\textbf{Question.} I estimate the second-order energy $E_2$ of a nondegenerate ground state by minimising the Hylleraas functional over trial first-order functions $f$. This gives an upper bound, but it does not tell me how far above $E_2$ I am. Can the amount by which $f$ fails to solve the first-order equation be turned into a lower bound, without a sum over excited states? If an energy gap enters, which gap is it? I would like to see both bounds worked out for the harmonic oscillator with an $x^4$ perturbation.

\bigskip

\textbf{Answer.} Yes. The error of the Hylleraas value is at most the squared norm of the residual, divided by the gap to the lowest excited state contained in that residual. Problems 1 to 5 establish this and optimise the bounds, and Problems 6 to 8 apply them to the quartic oscillator.

\textbf{Premises and notation.} Let $H=H_0+\lambda V$, with $\lambda$ real and $H_0$, $V$ self-adjoint. Let $H_0$ have a complete orthonormal set of eigenstates $|n\rangle$ with energies $E_0+\Delta_n$, where $0=\Delta_0<\Delta_1\le\Delta_2\le\dots$. The ground state $\psi_0=|0\rangle$ is thus nondegenerate. Write
\begin{equation}
A=H_0-E_0,\qquad Q=1-|\psi_0\rangle\langle\psi_0|,
\end{equation}
and denote the components of any vector $f$ by $f_n=\langle n|f\rangle$. Plain brackets $\langle\cdots\rangle$ mean an average in $\psi_0$. We require $V\psi_0$, $f$ and $Af$ to have finite norm. All bounds refer to the coefficient $E_2$ in the formal series $E=E_0+\lambda E_1+\lambda^2E_2+\dots$.

\subsection*{Problem 1. The quantity to be bounded}

Express the first-order function $\psi_1$ and the energy $E_2$ through the inverse of $A$ on the excited states.

\textbf{Solution.} Insert $\psi=\psi_0+\lambda\psi_1+\lambda^2\psi_2+\dots$ into $H\psi=E\psi$, with the convention $\langle\psi_0|\psi_k\rangle=0$ for $k\ge1$. The terms in $\lambda$ and $\lambda^2$ give
\begin{equation}\label{eq:orders}
A\psi_1+(V-E_1)\psi_0=0,\qquad A\psi_2+(V-E_1)\psi_1=E_2\psi_0 .
\end{equation}
Projection on $\psi_0$ removes the terms with $A$ and leaves $E_1=\langle V\rangle$ and $E_2=\langle s|\psi_1\rangle$, where
\begin{equation}
s=(V-E_1)\psi_0
\end{equation}
is the source of the first-order equation. Its components are $s_0=0$ and $s_n=\langle n|V|0\rangle$ for $n\ge1$. We say that $V$ couples the excited state $|n\rangle$ when $s_n\neq0$.

The inverse of $H_0-E_0$ on the excited states is the reduced resolvent
\begin{equation}
G=\sum_{n\ge1}\frac{|n\rangle\langle n|}{\Delta_n},\qquad AG=GA=Q .
\end{equation}
Applying $G$ to $A\psi_1=-s$ gives
\begin{equation}\label{eq:E2}
\psi_1=-Gs,\qquad E_2=-\langle s|G|s\rangle=-\sum_{n\ge1}\frac{|s_n|^2}{\Delta_n}.
\end{equation}

\subsection*{Problem 2. The error of the Hylleraas functional}

For a trial function $f$ define the Hylleraas functional and the residual,
\begin{equation}
J_2[f]=\langle f|A|f\rangle+2\,\mathrm{Re}\,\langle f|s\rangle,\qquad
R=Q\left[(H_0-E_0)f+(V-E_1)\psi_0\right].
\end{equation}
Express $J_2[f]-E_2$ through $R$.

\textbf{Solution.} Both $Af$ and $s$ are orthogonal to $\psi_0$, so $R=Af+s$. Using $AGA=A$ and $Qs=s$, expand
\begin{equation}
\langle R|G|R\rangle=\langle f|A|f\rangle+\langle f|s\rangle+\langle s|f\rangle+\langle s|G|s\rangle .
\end{equation}
The first three terms make up $J_2[f]$, and the last is $-E_2$ by \eqref{eq:E2}. Hence
\begin{equation}\label{eq:identity}
E_2=J_2[f]-\langle R|G|R\rangle=J_2[f]-\sum_{n\ge1}\frac{|R_n|^2}{\Delta_n}.
\end{equation}
No smallness of $R$ was assumed. Every $\Delta_n$ in the sum is positive because $\psi_0$ is the ground state, so $E_2\le J_2[f]$. Equality holds if and only if $R=0$, that is, when $f$ differs from $\psi_1$ by a multiple of $\psi_0$.

\subsection*{Problem 3. The complementary bound}

Call a number $D>0$ \emph{admissible} for $f$ if $R_n=0$ for every excited state with $\Delta_n<D$. Show that for such a $D$
\begin{equation}
L_D[f]=J_2[f]-\frac{\langle R|R\rangle}{D}
\end{equation}
is a lower bound to $E_2$, and find when it is attained.

\textbf{Solution.} Completeness and $R_0=0$ give $\langle R|R\rangle=\sum_{n\ge1}|R_n|^2$. Subtracting $L_D[f]$ from \eqref{eq:identity} yields, for any $D>0$,
\begin{equation}\label{eq:slack}
E_2-L_D[f]=\sum_{n\ge1}|R_n|^2\left(\frac1D-\frac1{\Delta_n}\right).
\end{equation}
If $D$ is admissible, the terms with $\Delta_n<D$ vanish and the others are nonnegative. Together with Problem 2 this proves
\begin{equation}\label{eq:bracket}
\boxed{\;J_2[f]-\frac{\langle R|R\rangle}{D}\;\le\;E_2\;\le\;J_2[f]\;}
\end{equation}
The lower bound is attained if and only if $R$ has no component outside the level with $\Delta_n=D$. Beyond $J_2[f]$, it requires the gap $D$ and one further integral, the squared norm of $Af+s$.

To see how the bracket closes, put $\delta=f-\psi_1$. Then $R=A\delta$, so $R_n=\Delta_n\delta_n$ and
\begin{equation}\label{eq:quadratic}
J_2[f]-E_2=\sum_{n\ge1}\Delta_n|\delta_n|^2,\qquad
E_2-L_D[f]=\sum_{n\ge1}\Delta_n\left(\frac{\Delta_n}{D}-1\right)|\delta_n|^2 .
\end{equation}
Both errors are quadratic in $\delta$. Among the trial functions for which $D$ is admissible, $\psi_1$ minimises $J_2$ and maximises $L_D$, and both extrema equal $E_2$. In this sense the two bounds are complementary.

\subsection*{Problem 4. Which gap, and the closure bound}

Assume $s\ne0$, and let $D_V$ be the gap to the lowest state that $V$ couples. For which $f$ is $D_V$ admissible? What does $f=0$ give?

\textbf{Solution.} The components of the residual are
\begin{equation}\label{eq:components}
R_n=\Delta_nf_n+s_n .
\end{equation}
The choice $D=\Delta_1$ is admissible for every $f$, since no excited state lies below it. For states with $0<\Delta_n<D_V$ we have $s_n=0$ and therefore $R_n=\Delta_nf_n$. Thus $D_V$ is admissible if and only if $f$ has no component along the excited states below $D_V$.

This condition cannot be dropped. Suppose there is a state $|k\rangle$ with $0<\Delta_k<D_V$, and take $f=\psi_1+b|k\rangle$ with $b\neq0$. Equation \eqref{eq:quadratic} gives
\begin{equation}\label{eq:counter}
L_{D_V}[f]=E_2+|b|^2\Delta_k\left(1-\frac{\Delta_k}{D_V}\right)>E_2 .
\end{equation}

Symmetry supplies an admissible gap without a calculation of the $f_n$. If parity commutes with $H_0$ and $V$, the nondegenerate $\psi_0$ has a definite parity, which $s$ shares. For a trial function of that parity $R$ shares it too, and the gap to the lowest excited state of that parity is admissible.

The function $f=0$ meets the condition for $D_V$. It has $J_2=0$ and $R=s$, with $\langle s|s\rangle=\langle V^2\rangle-\langle V\rangle^2$, so \eqref{eq:bracket} becomes
\begin{equation}\label{eq:closure}
-\frac{\langle V^2\rangle-\langle V\rangle^2}{D_V}\le E_2\le0 .
\end{equation}
This is the closure bound: it is the sum \eqref{eq:E2} with every denominator replaced by $D_V$ and the numerators summed by completeness.

\subsection*{Problem 5. Optimising each side}

Take $f=cs$ with $c$ real, and assume that $As$ has finite norm. Find the best upper and lower bounds in terms of the moments
\begin{equation}
\mu_0=\langle s|s\rangle,\qquad \mu_1=\langle s|A|s\rangle,\qquad \mu_2=\langle As|As\rangle .
\end{equation}

\textbf{Solution.} This $f$ has no component along an uncoupled state, so $D=D_V$ is admissible for every $c$. With $R=cAs+s$,
\begin{equation}\label{eq:JR}
J_2=\mu_1c^2+2\mu_0c,\qquad \langle R|R\rangle=\mu_2c^2+2\mu_1c+\mu_0 .
\end{equation}
The minimum of $J_2$ lies at $c_U=-\mu_0/\mu_1$ and equals $-\mu_0^2/\mu_1$. The lower bound is
\begin{equation}
L_D=-\frac{wc^2+2uc+\mu_0}{D},
\end{equation}
where
\begin{align}
u&=\mu_1-D\mu_0=\sum_n|s_n|^2(\Delta_n-D),\\
w&=\mu_2-D\mu_1=\sum_n|s_n|^2\Delta_n(\Delta_n-D).
\end{align}
No term of these sums is negative. If $w=0$, then $s$ lies in the level $D$, and the closure bound already equals $E_2$. Otherwise $u$ and $w$ are both positive, and $L_D$ has its maximum at $c_L=-u/w$. Each inequality in \eqref{eq:bracket} holds for every $c$, so the two sides may be optimised separately:
\begin{equation}\label{eq:moments}
-\frac{\mu_0}{D}+\frac{(\mu_1-D\mu_0)^2}{D(\mu_2-D\mu_1)}\le E_2\le-\frac{\mu_0^2}{\mu_1}.
\end{equation}
The first term on the left is the closure bound, and the second is a positive improvement on it.

\subsection*{Problem 6. Bracketing the quartic oscillator}

In dimensionless variables let
\begin{equation}\label{eq:oscillator}
H_0=-\frac12\frac{d^2}{dx^2}+\frac{x^2}{2},\qquad V=x^4 .
\end{equation}
Find $D_V$ and evaluate the bounds from ground-state averages.

\textbf{Solution.} The harmonic oscillator has $\psi_0=\pi^{-1/4}e^{-x^2/2}$, $E_0=1/2$ and $\Delta_n=n$. The state $|n\rangle$ is a Hermite polynomial of degree $n$ times $\psi_0$ and has parity $(-1)^n$. The Gaussian averages $\langle x^{2k}\rangle=(2k-1)!!/2^k$ are
\begin{equation}
\langle x^2\rangle=\frac12,\qquad\langle x^4\rangle=\frac34,\qquad\langle x^6\rangle=\frac{15}{8},\qquad\langle x^8\rangle=\frac{105}{16}.
\end{equation}
Hence $E_1=3/4$ and $s=(x^4-3/4)\psi_0$. Parity gives $s_1=0$, while $|2\rangle=(2x^2-1)\psi_0/\sqrt2$ gives
\begin{equation}
s_2=\frac{2\langle x^6\rangle-\langle x^4\rangle}{\sqrt2}=\frac{3}{\sqrt2}\ne0 .
\end{equation}
Therefore $D_V=2$, and this gap is admissible for every even trial function.

For a polynomial $g(x)$, the relation $\psi_0'=-x\psi_0$ leads to
\begin{equation}\label{eq:action}
A(g\psi_0)=\left(-\tfrac12g''+xg'\right)\psi_0 .
\end{equation}
In particular $As=(4x^4-6x^2)\psi_0$. Since $As$ is orthogonal to $\psi_0$, the constant in $s$ drops out of $\mu_1$, and
\begin{align}
\mu_0&=\langle x^8\rangle-\langle x^4\rangle^2=6,\\
\mu_1&=4\langle x^8\rangle-6\langle x^6\rangle=15,\\
\mu_2&=16\langle x^8\rangle-48\langle x^6\rangle+36\langle x^4\rangle=42 .
\end{align}
With $D=2$, equation \eqref{eq:JR} gives
\begin{equation}
J_2=15c^2+12c,\qquad \langle R|R\rangle=42c^2+30c+6,\qquad L_D=-6c^2-3c-3 .
\end{equation}
The optimal coefficients are $c_U=-2/5$ and $c_L=-1/4$, and the three choices of $c$ yield these values:

\begin{center}
\begin{tabular}{lcccc}
\hline
Choice & $c$ & Lower bound $L_D$ & Upper bound $J_2$ & $\langle R|R\rangle$\\
\hline
Closure & $0$ & $-3.0000$ & $0$ & $6.0000$\\
Best upper bound & $-2/5$ & $-2.7600$ & $-2.4000$ & $0.7200$\\
Best lower bound & $-1/4$ & $-2.6250$ & $-2.0625$ & $1.1250$\\
\hline
\end{tabular}
\end{center}

The middle row answers the question about the error: the minimised Hylleraas value lies at most $\langle R|R\rangle/2=0.360$ above $E_2$. Taking the best entry on each side, as in \eqref{eq:moments}, narrows the bracket to
\begin{equation}\label{eq:result}
-\frac{21}{8}\le E_2\le-\frac{12}{5},
\end{equation}
an interval of width $0.225$.

\subsection*{Problem 7. Checking the bracket}

Solve the first-order equation for \eqref{eq:oscillator}, locate $E_2$ within \eqref{eq:result}, and explain its position from the residual. Then test the gap $D=2$ on a trial function with an odd part.

\textbf{Solution.} Put $\psi_1=(a_4x^4+a_2x^2+a_0)\psi_0$. By \eqref{eq:action}, the first equation of \eqref{eq:orders} reads
\begin{equation}
4a_4x^4+(2a_2-6a_4)x^2-a_2=-x^4+\tfrac34 .
\end{equation}
It is solved by $a_4=-1/4$ and $a_2=-3/4$, and orthogonality to $\psi_0$ fixes $a_0=9/16$. Then
\begin{equation}
E_2=\langle s|\psi_1\rangle=-\frac14\mu_0-\frac34\left(\langle x^6\rangle-\frac34\langle x^2\rangle\right)=-\frac32-\frac98=-\frac{21}{8}.
\end{equation}
The optimised lower bound is thus attained.

The reason is that $s$ is an even quartic polynomial times $\psi_0$ and is orthogonal to $\psi_0$. It is therefore a combination of $|2\rangle$ and $|4\rangle$, with $|s_2|^2=9/2$ and $|s_4|^2=\mu_0-9/2=3/2$. For $f=cs$, equation \eqref{eq:components} gives
\begin{equation}
R=(1+2c)\,s_2|2\rangle+(1+4c)\,s_4|4\rangle .
\end{equation}
At $c=-1/4$ the second term vanishes. The residual then lies in the level $\Delta_n=D=2$, which is the equality condition of Problem 3. At $c=-2/5$ both terms are present, and
\begin{equation}
\langle R|G|R\rangle=\frac12\cdot\frac1{25}\cdot\frac92+\frac14\cdot\frac9{25}\cdot\frac32=0.225.
\end{equation}
Subtracting this from $J_2=-2.400$ returns $E_2=-2.625$, as \eqref{eq:identity} requires.

Compared with the exact $E_2=-2.625$, the upper bound $J_2$ for $f=cs$ stays too high at every $c$, by 0.225 at its minimum $c_U=-2/5$, whereas the lower bound $L_D$ with $D=2$ touches $E_2$ at its maximum $c_L=-1/4$. The vertical distance between the two curves in the plot is $\langle R|R\rangle/2$. Because their extrema lie at different $c$, optimising each side separately gives a narrower bracket than any single choice of $c$.

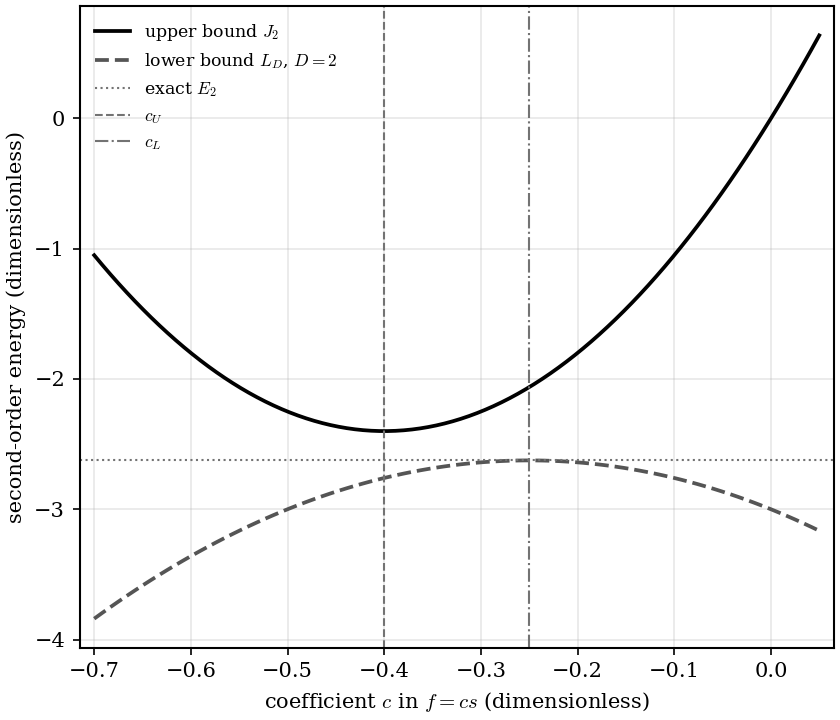

Now take $f=\psi_1+|1\rangle$, for which $R=|1\rangle$ and $J_2=E_2+1$. Using $D=2$ would give $E_2+1/2=-17/8$, in agreement with \eqref{eq:counter}. That number exceeds even the upper bound in \eqref{eq:result}. The admissible gap for this $f$ is $D=1$, and it gives $L_D=E_2$.

\subsection*{Problem 8. The second-order term in physical units}

Model an electron confined along a coordinate $X$ in a semiconductor well by
\begin{equation}
H=-\frac{\hbar^2}{2m}\frac{d^2}{dX^2}+\frac12m\omega^2X^2+\kappa X^4 .
\end{equation}
The assumed parameters of the model are an effective mass $m=0.2\,m_e$, with $m_e$ the electron mass, a level spacing $\hbar\omega=20$~meV and a quartic coefficient $\kappa=0.002$~meV/nm$^4$. Bound the term $\varepsilon_2$ of order $\kappa^2$ in the ground-state energy.

\textbf{Solution.} Put $X=\ell x$ with $\ell=\sqrt{\hbar/(m\omega)}$. Then $H/(\hbar\omega)$ takes the form $H_0+\lambda V$ with the operators \eqref{eq:oscillator} and
\begin{equation}
\lambda=\frac{\kappa\ell^4}{\hbar\omega}=\frac{\kappa\hbar}{m^2\omega^3},\qquad \varepsilon_2=\lambda^2\hbar\omega\,E_2 .
\end{equation}
Multiplying \eqref{eq:result} by the positive factor $\lambda^2\hbar\omega$ gives
\begin{equation}
-\frac{21}{8}\,\frac{\kappa^2\hbar^3}{m^4\omega^5}\le\varepsilon_2\le-\frac{12}{5}\,\frac{\kappa^2\hbar^3}{m^4\omega^5}.
\end{equation}
For the assumed parameters, $\ell=4.36$~nm, $\lambda=0.0363$ and $\lambda^2\hbar\omega=0.0263$~meV. Closure alone gives $\varepsilon_2\ge -0.0790$~meV. The two optimised trial functions give
\begin{equation}
-0.0691\ \mathrm{meV}\le\varepsilon_2\le -0.0632\ \mathrm{meV},
\end{equation}
and by Problem 7 the second-order term of the model equals the lower end of this interval.